# Peak charging voltage of a trench floor in a pulsed plasma

**Student:** I have an aluminium etch in BCl₃ and Cl₂ over SiO₂, with the plasma pulsed. The metal between two lines is gone and the oxide floor is exposed. The floor charges by $Jt_1/C$ in each on-time $t_1$. Why isn't that the peak voltage?

**Lecturer:** Because $Jt_1/C$ is a rise, and a rise has to start somewhere. If charge from the previous cycle is still on the floor, the next rise starts above zero. We need the starting level as well, and the off-time determines it. Let me fix the quantities first.

Let $\sigma$ be the charge per unit area on the floor, counted from the resting state to which the floor relaxes in a long off-time. Let $V$ be the floor voltage relative to the conductor under the oxide, counted from the same resting state. Then $V=0$ means "relaxed". A current density is positive when it brings positive charge to the floor. The premises are these.

1. The floor is a linear capacitor: $\sigma=CV$, with a constant capacitance per unit area $C$.
2. During the on-time, of length $t_1$, the net current density to the floor is a constant $J>0$. It is the ion current density minus the electron current density. No charge leaks away.
3. During the off-time, of length $t_2$, the net current density is $-GV$, with a constant conductance per unit area $G>0$.
4. The plasma switches instantly between the two phases, and the cycle repeats without change.

**Student:** Premise 2 says that the voltage doesn't influence the current that produces it. Isn't that suspicious?

**Lecturer:** It is a restriction, and the result inherits it. A floor whose voltage turns ions away or draws in more electrons has a $J$ that depends on $V$, and then the on-time needs a different equation. With premise 2, charge conservation gives

$$C\frac{dV}{dt}=J .$$

The right side is constant, so integration over the on-time gives the rise

$$S=\int_0^{t_1}\frac{J}{C}\,dt=\frac{Jt_1}{C}. \tag{1}$$

The starting voltage does not appear in $S$. Every on-time therefore adds the same amount.

**Student:** And the off-time removes the same amount?

**Lecturer:** Not in general. Charge conservation with premise 3 reads

$$C\frac{dV}{dt}=-GV,\qquad\text{or}\qquad \frac{dV}{dt}=-\frac{V}{T},\qquad T=\frac{C}{G}.$$

To solve it, count $t$ from the start of the off-time and differentiate the product $Ve^{t/T}$:

$$\frac{d}{dt}\left(Ve^{t/T}\right)=\left(\frac{dV}{dt}+\frac{V}{T}\right)e^{t/T}=0 .$$

The product keeps its initial value, so $V(t)=V(0)e^{-t/T}$. Over the whole off-time the voltage is multiplied by

$$q=e^{-t_2/T},\qquad 0<q<1. \tag{2}$$

The on-time adds a fixed amount, while the off-time removes a fixed fraction. A higher voltage loses more volts in the same off-time.

**Student:** So the voltage climbs until the loss catches up with the gain.

**Lecturer:** Yes, and we can turn that into an equation. Suppose the voltage is periodic. Let $V_p$ be its value at the end of an on-time and $V_m$ its value at the end of an off-time. The charge cannot jump, because the currents are finite, so each phase starts where the other ended:

$$V_p=V_m+S,\qquad V_m=qV_p .$$

Insert the second relation into the first:

$$V_p=qV_p+S\quad\Longrightarrow\quad (1-q)V_p=S .$$

Since $q<1$, we may divide by $1-q$. With (1) and (2),

$$\boxed{V_p=\frac{Jt_1/C}{1-e^{-t_2/T}}} \tag{3}$$

**Student:** You called it the peak, but you only computed the voltage at one instant. Could it be higher somewhere else in the cycle?

**Lecturer:** No. During the on-time $dV/dt=J/C>0$, so the voltage rises all the way to the end of that phase. Equation (3) gives $V_p>0$, so $V$ stays positive during the off-time, and there $dV/dt=-V/T<0$. The maximum is at the end of the on-time and the minimum at the end of the off-time. The minimum is

$$V_m=qV_p=\frac{Jt_1/C}{e^{t_2/T}-1}.$$

The swing $V_p-V_m$ is $S$, your original $Jt_1/C$. You had the height of the sawtooth, and the missing part was the level on which it stands.

## Does the floor reach the periodic state?

**Student:** You supposed that the voltage is periodic. A wafer starts uncharged. What forces it into that state?

**Lecturer:** The recursion from one peak to the next does. Let $V_n$ be the voltage at the end of the $n$th on-time. One off-time multiplies it by $q$ and the next on-time adds $S$:

$$V_{n+1}=qV_n+S .$$

The periodic peak obeys $V_p=qV_p+S$. Subtract the two equations:

$$V_{n+1}-V_p=q\,(V_n-V_p). \tag{4}$$

Each cycle multiplies the distance from the periodic peak by $q$. After many cycles the distance tends to zero, whatever the initial charge was. This also shows that there is one periodic state and no other.

For an uncharged start, $V_1=S=(1-q)V_p$, hence $V_1-V_p=-qV_p$. Repeated use of (4) gives

$$V_n=V_p\,(1-q^n). \tag{5}$$

**Student:** Can I see this without the subtraction trick?

**Lecturer:** Add up what remains of each rise. At the $n$th peak the newest contribution is $S$, the one before it has decayed to $qS$, the one before that to $q^2S$, and so on:

$$V_n=S\left(1+q+q^2+\dots+q^{n-1}\right)=S\,\frac{1-q^n}{1-q}.$$

This is (5) again. The factor $1/(1-q)$ in (3) is the sum of the infinite geometric series: it collects the newest rise and the remainders of all earlier ones.

The number of cycles needed also follows. The relative shortfall from the periodic peak is $q^n=e^{-nt_2/T}$. It is at most a chosen fraction $\delta$, with $0<\delta<1$, when

$$n\ge\frac{T}{t_2}\ln\frac{1}{\delta}. \tag{6}$$

**Student:** I'd like a check that doesn't use the recursion at all.

**Lecturer:** Count charge. In the periodic state the charge delivered per unit area in the on-time, $Jt_1$, must leave in the off-time. The leaving current density is $GV=CV/T$, so

$$\int_0^{t_2}\frac{C}{T}\,V_pe^{-t/T}\,dt=CV_p\left(1-e^{-t_2/T}\right)=Jt_1 .$$

Solving for $V_p$ returns (3).

## Long and short off-times

**Student:** What if I make the off-time very long?

**Lecturer:** As $t_2/T\to\infty$, the exponential in (3) vanishes and $V_p\to Jt_1/C$. The floor then forgets each pulse before the next one starts, and your first guess becomes the limit. For every finite $t_2$ the denominator is smaller than one, so the peak lies above $Jt_1/C$.

**Student:** And if I shrink the off-time at fixed on-time, the formula goes to infinity. Doesn't that prove it wrong?

**Lecturer:** It shows what the premises imply. For $t_2/T\to0$ the expansion $1-e^{-t_2/T}=t_2/T-\dots$ gives the leading form

$$V_p\simeq\frac{JT}{C}\,\frac{t_1}{t_2}.$$

The same charge $Jt_1$ must leave through an ever shorter window. Since the leaving current is proportional to the voltage, the voltage has to grow without bound. The divergence comes from closing the one exit that the model has.

**Student:** Then I'll keep the duty cycle fixed and pulse faster. Both phases shrink together. Can I push the peak to zero that way?

**Lecturer:** Let us work it out. Call the period $P=t_1+t_2$ and the duty cycle $D=t_1/P$, with $0<D<1$. Then $t_1/t_2=D/(1-D)$. With $x=t_2/T=(1-D)P/T$, equation (3) becomes

$$V_p=\frac{JT}{C}\,\frac{D}{1-D}\,g(x),\qquad g(x)=\frac{x}{1-e^{-x}}. \tag{7}$$

At fixed duty cycle the period enters through $g$ alone. Its derivative is

$$g'(x)=\frac{1-(1+x)e^{-x}}{(1-e^{-x})^2}.$$

The numerator is positive for $x>0$ because $e^x>1+x$. That inequality holds because both sides equal one at $x=0$, and the left side has the larger slope, $e^x>1$, for $x>0$. So $g$ increases with $x$, and a shorter period does lower the peak.

But $g(x)\to1$ as $x\to0$. The peak falls towards

$$V_\infty=\frac{JT}{C}\,\frac{D}{1-D}, \tag{8}$$

which is not zero. Fast pulsing removes the ripple, since $S=JDP/C$ vanishes with $P$. It leaves the steady level at which the average gain equals the average loss.

**Student:** So to go below that level I must change something other than the frequency.

**Lecturer:** Yes. Equation (8) names the choices: a smaller $J$, a shorter $T$, a larger $C$ at fixed $T$, or a smaller duty cycle. The duty cycle also works at fixed period. Put $t_2=P-t_1$ in (3). When $t_1$ decreases, the numerator decreases and the denominator increases, so the peak falls for both reasons.

## What if the floor leaks during the on-time too?

**Student:** My main objection is still premise 2. If there is a path for charge to leave, why should it close when the plasma is on?

**Lecturer:** That depends on the path. If relaxation comes from charges that reach the floor in the afterglow, it belongs to the off-time. If it is conduction through the oxide, it acts in both phases. Let us solve the second case with the same $T$ throughout. During the on-time

$$\frac{dV}{dt}=\frac{J}{C}-\frac{V}{T}=-\frac{V-V_s}{T},\qquad V_s=\frac{JT}{C}.$$

The difference $V-V_s$ decays exponentially. Let $V_L$ be the periodic voltage at the end of the on-time. The on-time starts from $V_Le^{-t_2/T}$, so

$$V_L=V_s+\left(V_Le^{-t_2/T}-V_s\right)e^{-t_1/T}.$$

Collect the terms in $V_L$:

$$V_L=\frac{JT}{C}\,\frac{1-e^{-t_1/T}}{1-e^{-(t_1+t_2)/T}}. \tag{9}$$

**Student:** That has the full period in the exponential. I half expected it in (3) as well.

**Lecturer:** It appears when charge leaks during the full period. In (3) the leak acts during $t_2$ alone, so $t_2$ alone stands in the exponential. To compare the two, write $a=t_1/T$ and $b=t_2/T$ and divide (9) by (3):

$$\frac{V_L}{V_p}=\frac{1-e^{-a}}{a}\cdot\frac{1-e^{-b}}{1-e^{-(a+b)}}. \tag{10}$$

The first factor is below one because $e^{-a}>1-a$ for $a>0$: both sides equal one at $a=0$, and the slope $-e^{-a}$ is greater than $-1$ for $a>0$. The second factor is below one because $e^{-(a+b)}<e^{-b}$. So an on-time leak with the same $T$ lowers the peak, and (3) is an upper bound for that case. The first factor tends to one as $a\to0$. The reciprocal of the second is

$$\frac{1-e^{-(a+b)}}{1-e^{-b}}=1+\frac{1-e^{-a}}{e^b-1},$$

which lies between $1$ and $1+a/b$, because $1-e^{-a}<a$ and $e^b-1>b$. It tends to one as $a/b=t_1/t_2\to0$. Equation (3) is thus recovered when the on-time is short compared with both $T$ and the off-time.

**Student:** And the divergence at $t_2\to0$?

**Lecturer:** It disappears. Equation (9) then gives $V_L\to JT/C$, the steady voltage at which the leak carries the whole current $J$.

## Numbers for the pulsed aluminium etch

**Student:** Now my etch. The pulsing frequency is 20 kHz.

**Lecturer:** We treat a model of your exposed floor. The duty cycle is assumed to be 0.5, so $t_1=D/f$ = 25 µs and $t_2=(1-D)/f$ = 25 µs. The BCl₃ and Cl₂ plasma enters through two assumed parameters: a net on-time current density $J$ = 1 mA/cm² and an off-time relaxation time $T$ = 20 µs.

For the capacitance, assume an oxide layer of thickness $d$ = 500 nm and relative permittivity $\varepsilon_r$ = 4. Take the field to be normal to the layer, with no coupling to the neighbouring metal lines. Then

$$C=\frac{\varepsilon_r\varepsilon_0}{d},$$

which gives 7.08 × 10⁻⁵ F/m².

**Student:** The rise per pulse is then $S=Jt_1/C$ = 3.53 V.

**Lecturer:** And the fraction that survives the off-time is $q=e^{-t_2/T}$ = 0.287. Equation (3) gives the periodic peak

$$V_p=\frac{S}{1-q},$$

that is, **4.95 V**. The minimum is $qV_p$ = 1.42 V. Starting from an uncharged floor, equation (5) gives this approach:

| On-time number | Peak voltage (V) |
|---|---|
| 1 | 3.53 |
| 2 | 4.54 |
| 3 | 4.83 |
| 4 | 4.91 |
| periodic state | 4.95 |

By (6), the relative shortfall is below 0.01 from on-time number 4 onwards.

**Student:** How much would faster pulsing gain me?

**Lecturer:** At the same duty cycle and with the same $J$, $C$ and $T$, equation (8) puts the high-frequency limit at 2.82 V. The peak stays above that value at every finite frequency.

At low frequency the peak nearly coincides with the rise per pulse $S$; with faster pulsing both fall, but the peak levels off towards $V_\infty$ while $S$ continues towards zero. The curves show $V_p$ from (3) and $S$ against the pulsing frequency $f$, with the duty cycle fixed at 0.5, $J$ = 1 mA/cm², $T$ = 20 µs and the same oxide capacitance $C$.

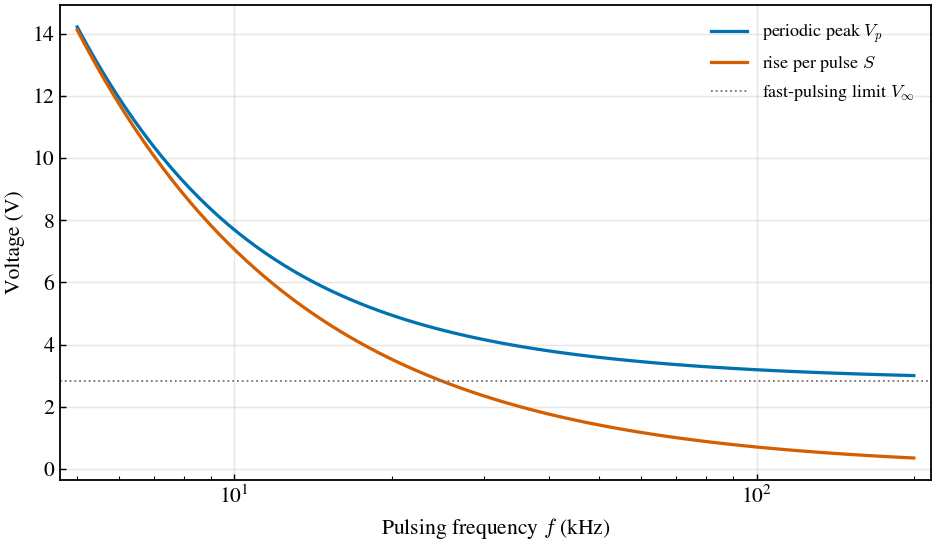

**Student:** And if the leak stayed open during the on-time?

**Lecturer:** With the same $T$ in both phases, equation (9) gives 2.19 V instead of 4.95 V. For these assumed parameters, the answer therefore depends on whether the relaxation path is open during the on-time. With the path closed, as premise 2 states, the model floor peaks at 4.95 V.